# A dot that stays on the border

Scatterers of two strengths, A and B, stand at equal spacing in Fibonacci order, modelled as delta functions. Let $x_n$ be half the trace of the transfer matrix of the $n$-th Fibonacci word, with $x_0$ for B alone and $x_1$ for A alone. These values obey $x_{n+1}=2x_nx_{n-1}-x_{n-2}$, and the energy $E$ belongs to the spectrum only if they stay bounded.

In panel (a), two neighbouring values fix a semicircle centred on their product. Its ends are the value before the pair and the value after it. The quantity $I$ is the same at every step. In panel (b), a pair inside the shaded strip has a semicircle that reaches beyond $\pm1$.

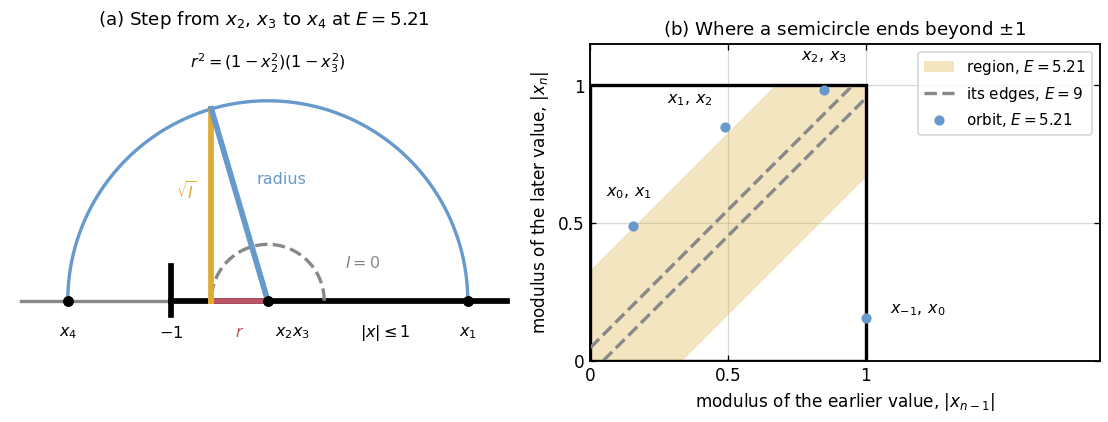

The leftmost dot in (b) lies exactly on the strip's border. Both $x_0$ and $x_1$ are negative here. A slight change of energy moves the dot and changes the strip's width, yet the dot stays on the border. **Why?**

**A.** The energy is at an edge of the spectrum, where the orbit is just about to escape.

**B.** $I$ is conserved, which holds the orbit to the border.

**C.** Equal spacing fixes the value before $x_0$ at exactly 1.

**D.** The value after $x_1$ has modulus exactly 1.

## Answer: C

Carried one step back, the recursion starts from $x_{-1}=\tfrac12\operatorname{tr}(M_AM_B^{-1})$, where $M_A$ and $M_B$ are the one-cell matrices. Both cells contain the same free flight, so only a kink of strength $g_A-g_B$ remains between a flight and its inverse. Its trace is 2, hence $x_{-1}=1$ at every energy.

The semicircle for $x_0,x_1$ therefore has one end at $+1$. Its centre $x_0x_1$ is positive, so this is the end farther from zero: the semicircle touches the limit without crossing it. That is the condition for the border.

**Why A fails.** Panel (a) shows $x_4$ beyond $-1$, and the next step gives $x_5=-1.47$. Two successive moduli above 1 make escape certain, so this energy lies outside the spectrum, in a gap and not at its edge.

**Why B fails.** All four dots share the same $I$, but the one for $x_2,x_3$ is well inside the strip. Conservation fixes the strip's width, not the dot's place relative to it.

**Why D fails.** Read the leftmost dot as $(0.16,\,0.49)$. Then $x_2\approx2(0.16)(0.49)-1\approx-0.84$. Compare its modulus with the height of the next dot: it is clearly below 1. The end that touches the limit belongs to the past.

The protection depends on sign. If $x_0$ and $x_1$ had opposite signs, the centre would be negative and $x_2=2x_0x_1-1$ would lie below $-1$. With both moduli still below 1, the dot would then be inside the strip.